## Purcell factor of a quantum dot in a slow-light W1 guide

**Question.** I am modelling an InAs quantum dot in a GaAs W1 guide (a photonic-crystal slab with one row of holes left out). The dot emits at a vacuum wavelength $\lambda$ = 930 nm. My assumed model parameters are:

- GaAs index $n$ = 3.5, group index of the guided mode $n_g$ = 50
- period $a$ = 240 nm, mode volume per unit cell $V$ = 0.7 $a^3$
- lifetime in bulk GaAs $\tau_0$ = 1 ns, decay rate into everything except the guided mode $\gamma$ = 0.1 ns⁻¹

The dipole sits in GaAs at the field maximum $\mathbf r_0$, aligned with a linearly polarised field. How much faster than in bulk does it emit into the guided mode, counting both directions? What are its lifetime and the fraction $\beta$ of decays that feed the guide?

**Answer.** The guided rate is 5.97 times the bulk rate. The derivation compares one mode sum in the two environments.

**Golden rule.** Take weak coupling, a point dipole with the same matrix element $d$ in both environments, and lossless, dispersionless dielectrics. Normalise the modes by $\int \varepsilon|\mathbf f_k|^2\,d^3r=1$, with $\varepsilon$ the relative permittivity. The field per photon is then $\sqrt{\hbar\omega_k/2\varepsilon_0}\,\mathbf f_k$, and

$$\Gamma=\frac{\pi\omega d^2}{\hbar\varepsilon_0}\,S,\qquad S=\sum_k|\hat{\mathbf d}\cdot\mathbf f_k(\mathbf r_0)|^2\,\delta(\omega-\omega_k).$$

**Guide.** Define the mode volume by

$$V=\frac{\int_{\rm cell}\varepsilon|\mathbf E|^2\,d^3r}{n^2|\mathbf E(\mathbf r_0)|^2}.$$

For $N$ cells, normalisation gives $|\mathbf f_k(\mathbf r_0)|^2=1/(Nn^2V)$. Let the frequency $\omega$ meet the guided band at one pair $\pm k$, with group speed $v_g=c/n_g$. Each direction contributes a mode density $Na/(2\pi v_g)$, so the two together give

$$S_{\rm g}=2\,\frac{Na}{2\pi v_g}\,\frac{1}{Nn^2V}=\frac{a}{\pi v_g n^2V}.$$

**Bulk.** Plane waves in a volume $\Omega$ have $|\mathbf f_k|^2=1/(n^2\Omega)$. Summing over both polarisations leaves $\sin^2\theta$, where $\theta$ is the angle between $\mathbf k$ and the dipole. Its integral over solid angle is $8\pi/3$. With $k=n\omega/c$,

$$S_0=\frac{1}{n^2}\,\frac{1}{(2\pi)^3}\,\frac{8\pi}{3}\,k^2\frac{dk}{d\omega}=\frac{n\omega^2}{3\pi^2c^3}.$$

**Ratio.** The prefactor of $S$ cancels. Inserting $\omega=2\pi c/\lambda$ gives

$$F=\frac{S_{\rm g}}{S_0}=\frac{3\pi c^3a}{n^3\omega^2Vv_g}=\frac{3}{4\pi}\,\frac{n_g}{n}\left(\frac{\lambda}{n}\right)^2\frac{a}{V}.$$

**Numbers.**

- Wavelength in GaAs: $\lambda/n$ = 930 nm / 3.5 = 265.7 nm
- Mode area: $V/a$ = 0.7 × (240 nm)² = 40320 nm²
- Index ratio: $n_g/n$ = 14.29

The two areas cancel their units, leaving

$$F=\frac{3}{4\pi}\,\frac{n_g}{n}\,\frac{(\lambda/n)^2}{V/a},$$

which is **$F$ = 5.97**.

The guided rate is $\Gamma_{\rm g}=F/\tau_0$ = 5.97 ns⁻¹, half of it in each direction because the modes at $\pm k$ have equal field strength at the dipole.

Adding the other decay channels gives the lifetime

$$\tau=\frac{1}{\Gamma_{\rm g}+\gamma},$$

so **$\tau$ = 165 ps**. The guided fraction is

$$\beta=\frac{\Gamma_{\rm g}}{\Gamma_{\rm g}+\gamma},$$

so **$\beta$ = 98.4 %**. These values belong to the model with the parameters assumed above.

The assumed loss rate $\gamma$ = 0.1 ns⁻¹ gives a higher guided fraction than a loss at the full bulk rate, $1/\tau_0$ = 1 ns⁻¹, and the gap narrows as the group index rises. The curves show $\beta$ against $n_g$, with $\lambda$, $n$, $a$, $V$ and $\tau_0$ held at the values above; the vertical line marks the model's $n_g$ = 50.

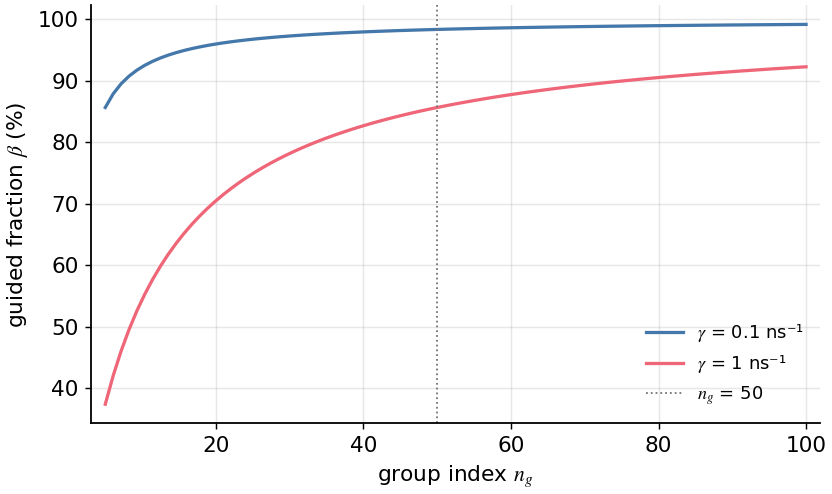

